A small composition wave in an unmixing alloy grows or decays at a rate $\sigma$ set by its wave vector $k$. Over a time step $\Delta t$, with $z=\sigma\Delta t$, its amplitude is multiplied by $e^z$. Forward Euler replaces this factor by $1+z$, backward Euler by $1/(1-z)$. Which is closer?

Take $z<1$. Since $1+z\le e^z$, and likewise $1-z\le e^{-z}$,

$$1+z\;\le\; e^z\;\le\;\frac{1}{1-z}.$$

The exact factor lies between the two, so compare the gaps. Let $G$ be the upper gap minus the lower one, and multiply by the positive number $1-z$:

$$q(z)=(1-z)\,G=2-z^2-2(1-z)e^z .$$

Then $q(0)=0$ and $q'(z)=2z(e^z-1)\ge 0$, so $G$ has the sign of $z$. **Forward Euler is closer for every growing wave, backward Euler for every decaying one.**

The test uses the linearized Cahn–Hilliard equation at composition $c=1/2$, with rough Fe–Cr parameters.

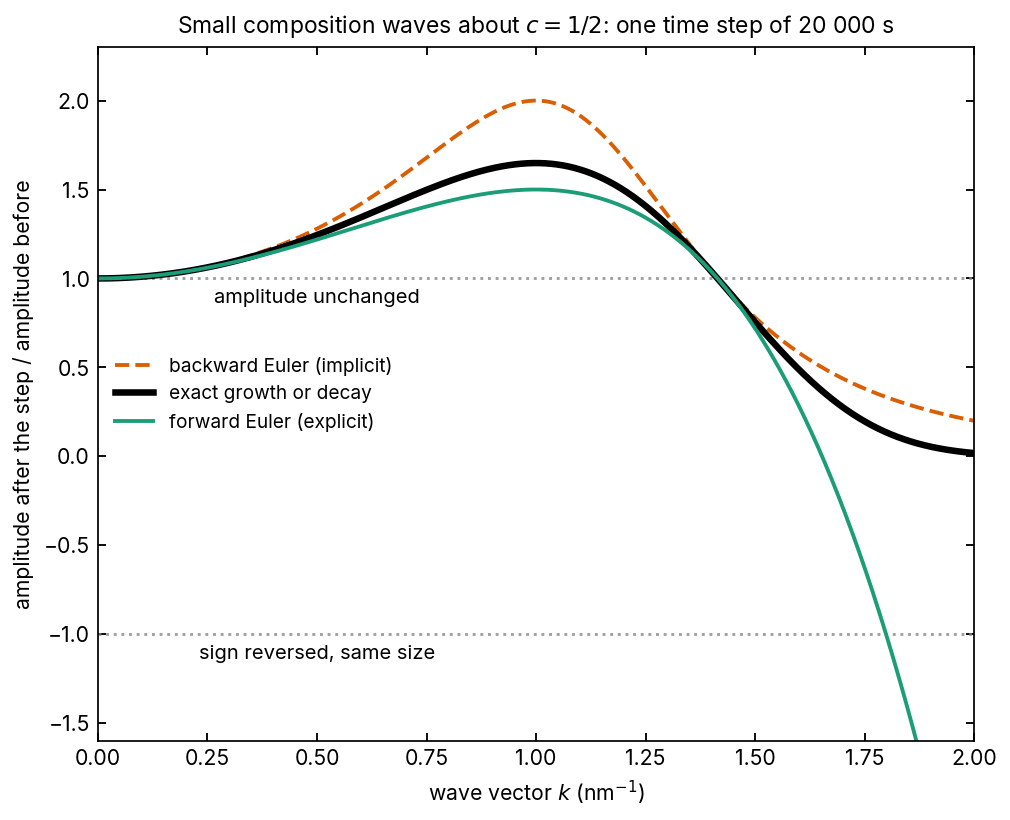

The changeover should fall where $z=0$, which is where all three curves cross the upper dotted line. To the left of that crossing, black runs closer to teal; at the hump, the gap up to orange is more than twice the gap down to teal. To the right, black keeps to orange: at $k=1.75$ nm$^{-1}$ backward Euler misses by about 0.2, forward Euler by about 0.8.

Accuracy on growing waves does not make forward Euler safe. Follow teal to the lower dotted line: any wave beyond that $k$ flips sign and gains amplitude at each step, though the equation damps it. A grid that carries such waves needs a shorter step.

Backward Euler has its own limit, on the growing side. Teal's height above the upper dotted line is $z$ itself. Read it at the hump, then double the time step: the denominator $1-z$ vanishes. The implicit method, safe for every decaying wave, fails at the wave that grows fastest.